## Setting and statement

A pressure-swing bed purifies recycled hydrogen that carries a trace of nitrogen. One end of the bed is closed while the pressure changes. The distance $z$ is measured from that closed end, and gas enters or leaves at the open end $z=L$. Nitrogen is component A and hydrogen is component B. The bed is a model system in which A is the more strongly held component.

The gas fills a fraction $\varepsilon$ of the bed volume and the zeolite fills the rest. The isotherms are linear, $q_i=K_ic_i$, where $q_i$ is the amount held per volume of zeolite, $c_i$ is the gas concentration and $K_i$ is a dimensionless constant. Of the total amount of component $i$ in a slice of bed, the fraction

$$\phi_i=\frac{\varepsilon}{\varepsilon+(1-\varepsilon)K_i}$$

is in the gas. This is the gas-phase holdup fraction. The ratio that governs the result is

$$b=\frac{\phi_A}{\phi_B}=\frac{\varepsilon+(1-\varepsilon)K_B}{\varepsilon+(1-\varepsilon)K_A},$$

and $K_A>K_B$ gives $b<1$.

Let $y$ be the mole fraction of A in the gas, with $y\ll1$, and let $P$ be the pressure, uniform along the bed. The gas is ideal, the temperature $T$ is constant, and gas and zeolite are in equilibrium at each point. Then, along the path of a composition element,

$$y\propto P^{\,b-1},\qquad z\propto P^{-b}.$$

If the profile at pressure $P_0$ is $y_0(z)$, the same statement reads

$$y(z,P)=\left(\frac{P}{P_0}\right)^{b-1}y_0\!\left(z\left(\frac{P}{P_0}\right)^{b}\right),\tag{1}$$

for all positions whose path starts inside the bed, that is, for $z(P/P_0)^b<L$. During blowdown $P$ falls, so $y$ rises and the profile moves towards the open end. During pressurization both changes are reversed.

## First derivation: characteristics of the material balances

**Balances.** Let $u$ be the gas velocity in the voids, positive towards the open end. Per unit bed volume, component $i$ amounts to $[\varepsilon+(1-\varepsilon)K_i]c_i=\varepsilon c_i/\phi_i$, and its flux per unit bed cross-section is $\varepsilon uc_i$. Conservation gives

$$\frac{\partial c_i}{\partial t}+\phi_i\frac{\partial(uc_i)}{\partial z}=0.\tag{2}$$

The concentrations are $c_A=yP/RT$ and $c_B=(1-y)P/RT$. The balance of A is needed to first order in $y$. Each of its terms already contains one factor $y$, so $u$ is needed to zeroth order, and $c_B=P/RT$ suffices to find it.

**Velocity.** Since $P$ depends on time alone, equation (2) for B becomes

$$\frac{dP}{dt}+\phi_BP\frac{\partial u}{\partial z}=0.$$

Integration from the closed end, where $u=0$, gives

$$u=-\frac{z}{\phi_BP}\frac{dP}{dt}.\tag{3}$$

**Trace component.** Equation (2) for A, multiplied by $RT$, is

$$P\frac{\partial y}{\partial t}+y\frac{dP}{dt}+\phi_AP\left(u\frac{\partial y}{\partial z}+y\frac{\partial u}{\partial z}\right)=0.$$

By equation (3), $\phi_AP\,\partial u/\partial z=-b\,dP/dt$. Division by $P$ leaves

$$\frac{\partial y}{\partial t}+\phi_Au\frac{\partial y}{\partial z}=(b-1)\,\frac{y}{P}\frac{dP}{dt}.$$

The left side is the rate of change of $y$ for an observer who moves with velocity $\phi_Au$. On that path,

$$\frac{dz}{dt}=\phi_Au=-b\,\frac{z}{P}\frac{dP}{dt},\qquad
\frac{dy}{dt}=(b-1)\frac{y}{P}\frac{dP}{dt}.$$

Time drops out when the pressure serves as the clock:

$$\frac{d\ln z}{d\ln P}=-b,\qquad\frac{d\ln y}{d\ln P}=b-1.$$

Integration from $(z_0,P_0)$ gives

$$z=z_0\left(\frac{P}{P_0}\right)^{-b},\qquad y=y_0(z_0)\left(\frac{P}{P_0}\right)^{b-1}.$$

Elimination of $z_0$ gives equation (1). An element at $z=0$ stays there, and its composition obeys the same power law.

**Fronts.** Let $y$ jump by $[y]$ across a front that moves with velocity $V$. The amount of A gained per unit time by the region the front sweeps must equal the difference of the fluxes, so $V[y]/\phi_A=u[y]$. Hence $V=\phi_Au$, and a front follows the same law $z\propto P^{-b}$.

**Gas admitted during pressurization.** An element that enters at $z=L$ with mole fraction $y_F$ when the pressure is $P_*$ later satisfies $z=L(P/P_*)^{-b}$ and $y=y_F(P/P_*)^{b-1}$. For constant $y_F$, elimination of $P_*$ gives

$$y=y_F\left(\frac zL\right)^{(1-b)/b},\qquad L\left(\frac{P}{P_0}\right)^{-b}<z<L.\tag{4}$$

This completes the profile in the part of the bed that equation (1) does not cover.

## Second derivation: a ladder of mixed cells

This route uses neither a differential equation in $z$ nor a gas velocity. The bed is divided into $N$ equal cells, numbered $j=1,\dots,N$ from the closed end. Each cell is well mixed and in equilibrium. The amounts follow from counting, and the limit $N\to\infty$ is taken at the end.

**Counting during blowdown.** Let $v$ be the volume of one cell and $w_j=y_jP$ the partial pressure of A in cell $j$. The cell contains the amounts

$$n_{B}=\frac{\varepsilon v}{\phi_BRT}\,P,\qquad n_{A,j}=\frac{\varepsilon v}{\phi_ART}\,w_j .$$

When the pressure falls by $-dP$, cells $1$ to $j$ together release the amount $j\,\varepsilon v(-dP)/(\phi_BRT)$ of carrier. All of it passes from cell $j$ to cell $j+1$ and takes A along in the ratio $y_j$, to first order in $y$. The balance of A in cell $j$ is therefore

$$\frac{dw_j}{\phi_A}=\frac{(j-1)y_{j-1}-j\,y_j}{\phi_B}\,(-dP).$$

With $s=\ln(P_0/P)$, so that $-dP=P\,ds$, this becomes

$$\frac{dw_j}{ds}=b\left[(j-1)w_{j-1}-j\,w_j\right].\tag{5}$$

**Solution for any number of cells.** Put $q=e^{-bs}=(P/P_0)^b$. The solution is

$$w_j(s)=\sum_{k=1}^{j}p_{jk}\,w_k(0),\qquad p_{jk}=\binom{j-1}{k-1}q^{k}(1-q)^{j-k}.\tag{6}$$

To prove it, use $dq/ds=-bq$:

$$\frac{dp_{jk}}{ds}=b\,p_{jk}\left[-k+\frac{(j-k)q}{1-q}\right].$$

The binomial coefficients also give

$$(j-1)\,p_{j-1,k}=\frac{j-k}{1-q}\,p_{jk}=\left[(j-k)+\frac{(j-k)q}{1-q}\right]p_{jk}.$$

Subtraction of $j\,p_{jk}$ and multiplication by $b$ reproduce the derivative above, so each column of $p_{jk}$ satisfies equation (5). At $s=0$, $q=1$ and $p_{jk}$ is 1 for $j=k$ and 0 otherwise. A linear system with given initial values has one solution, which proves equation (6).

**Many cells.** Equation (6) can be written as $q$ times an average:

$$w_j(s)=q\sum_{m=0}^{j-1}\binom{j-1}{m}q^m(1-q)^{j-1-m}\,w_{m+1}(0).$$

The weights are those of a binomial distribution for $m$, with mean $(j-1)q$ and variance $(j-1)q(1-q)$. Cell $k$ has its centre at $z_k=(k-\tfrac12)L/N$, and $w_k(0)=P_0\,y_0(z_k)$. Let $N\to\infty$ with $z_j\to z$. The mean starting position $z_{m+1}$ tends to $qz$, and its variance,

$$\left(\frac LN\right)^2(j-1)\,q(1-q)\le\frac{L^2}{4N},$$

tends to zero. By Chebyshev's inequality the weight concentrates at $qz$. For bounded $y_0$, continuous at $qz$, it follows that

$$yP=\lim_{N\to\infty}w_j=q\,P_0\,y_0(qz).$$

With $q=(P/P_0)^b$ this is equation (1). The argument of $y_0$ shows that the element now at $z$ started at $z_0=z(P/P_0)^b$, hence $z\propto P^{-b}$. The prefactor $qP_0/P$ shows that $y\propto P^{b-1}$. If $y_0$ has a step at $z_0$, the limit holds on both sides of $z=z_0/q$, so the step has moved to that position.

**Pressurization.** Now $\sigma=\ln(P/P_0)$ grows from zero. The carrier that fills cells $1$ to $j$ comes from cell $j+1$, and the same count gives

$$\frac{dw_j}{d\sigma}=b\left[j\,w_{j+1}-(j-1)w_j\right].$$

All cells have the same volume, so the amount of A in a cell is proportional to $w_j$. The equation then says that an A molecule in cell $j$ moves to cell $j-1$ with probability $b(j-1)\,d\sigma$. This is the law for the number $j-1$ of survivors among independent items that each vanish at rate $b$. A molecule that starts in cell $k$ thus has a binomially distributed $j-1$, with $k-1$ trials and survival probability $Q=e^{-b\sigma}=(P/P_0)^{-b}$. As before, the relative position has a variance of order $1/N$, and a molecule that starts at $z_0$ ends at $Qz_0$ in the limit.

A molecule fed at the open end at a pressure $P_*\ge P_0$ ends at $L(P/P_*)^{-b}\ge QL$. For bounded feed composition and $z<QL$, the amount of A between the closed end and $z$ therefore stems from the initial content between $0$ and $z/Q$:

$$P\int_0^z y\,dz'=P_0\int_0^{z/Q}y_0\,dz'.$$

The derivative with respect to $z$ is $Py=P_0\,y_0(z/Q)/Q$, which is again equation (1).

## Numbers for a model bed

The model takes an assumed void fraction of 0.4 and assumed constants $K_A=$ 8 and $K_B=$ 0.5. The holdup fractions are $\phi_A=$ 0.0769 and $\phi_B=$ 0.571, and their ratio is $b=$ 0.135. All results below belong to this model.

A bed of length 1 m is blown down from 800 kPa to 200 kPa. At the start, the zone next to the closed end is free of nitrogen up to $z_f=$ 0.5 m. The rest of the bed holds gas with a nitrogen mole fraction $y_0$ of 10⁻⁴.

| Pressure / kPa | Nitrogen mole fraction in loaded zone | Front position / m |
|---|---|---|
| 800 | 10⁻⁴ | 0.5 |
| 400 | 1.82 × 10⁻⁴ | 0.549 |
| 200 | 3.32 × 10⁻⁴ | 0.603 |

The mole fraction rises by a factor of 3.32, while the front position grows by a factor of 1.21. The front stays inside the bed, so the gas at the outlet comes from the loaded zone throughout the step.

The ratio $b$ is varied from 0 to 1 in the figure, for a fixed pressure drop from 800 kPa to 200 kPa and a front that stays inside the bed. As $b$ grows, the enrichment of the loaded zone weakens and the front moves farther, and the two factors are equal at $b=1/2$. The model bed lies well to the left of this crossing, where the blowdown mainly enriches the gas and shifts the front only a little.

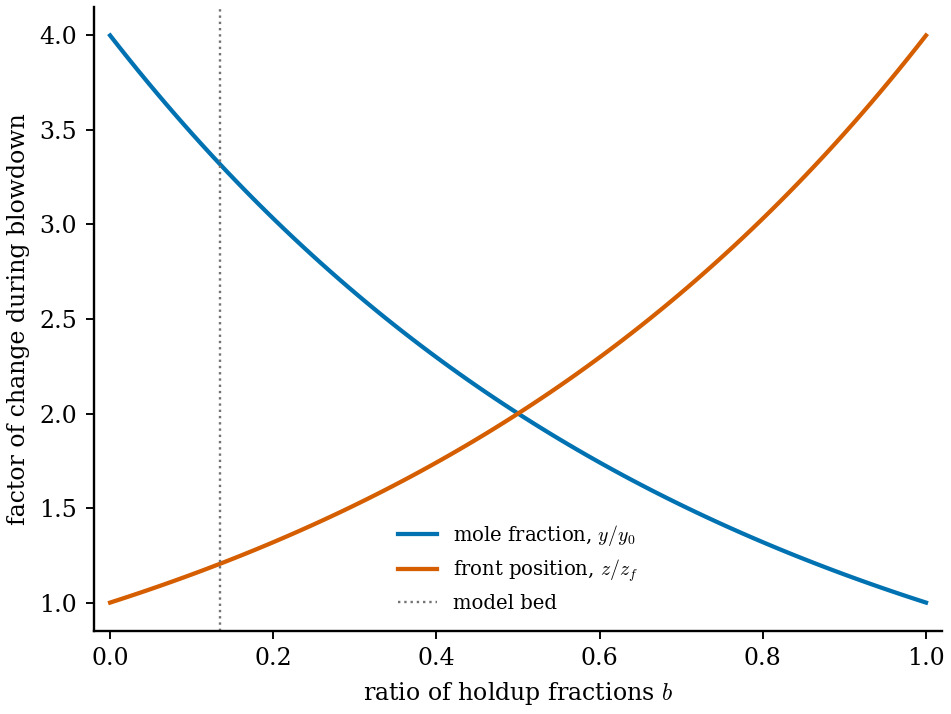

The mean composition of the vented gas also follows from the model. Equation (3) makes the molar outflow at $z=L$ proportional to $-dP/dt$, so equal pressure drops release equal amounts of gas. With $r=P_1/P_0$ the mean mole fraction is

$$\bar y=\frac{1}{P_0-P_1}\int_{P_1}^{P_0}y_0\left(\frac{P}{P_0}\right)^{b-1}dP=y_0\,\frac{1-r^{\,b}}{b\,(1-r)}.$$

The model gives $\bar y=$ 1.69 × 10⁻⁴. The loss of bed contents gives the same formula. The nitrogen content is proportional to $yP(L-z)/\phi_A$, with $z$ the front position, and the product $yPz$ is constant at the front. The nitrogen lost is thus proportional to $y_0P_0L(1-r^b)/\phi_A$ and the hydrogen lost to $P_0L(1-r)/\phi_B$, with the same factor of proportionality. Their quotient is $\bar y$.

## What each route assumes

**Both routes** assume:

- an ideal gas at constant temperature and a pressure that is uniform along the bed;
- linear isotherms with constant $K_A$ and $K_B$, each independent of the other component;
- instantaneous equilibrium between gas and zeolite, and a uniformly packed bed of constant cross-section;
- no flow through the end at $z=0$;
- $y\ll1$ throughout the step, which for blowdown includes the enriched gas at the final pressure.

The inequality $b<1$ enters neither calculation. It fixes the sign of $b-1$, and with it the enrichment on blowdown.

**The first route** also assumes plug flow without axial dispersion, and a pressure that is a differentiable function of time. The profile is differentiable except at fronts, where the jump balance replaces the differential equation. The pressure may rise and fall in turn, provided that the path considered stays inside the bed.

**The second route** replaces plug flow by perfect mixing within each cell and reaches equation (1) as the number of cells tends to infinity. It treats a monotonic fall or a monotonic rise of pressure. The initial profile has to be bounded, and for pressurization the feed composition as well. For blowdown the limit holds at each position whose starting point is a point of continuity of $y_0$. For pressurization it is taken for the amount of A between the closed end and $z$, and the profile follows by differentiation wherever $y_0$ is continuous.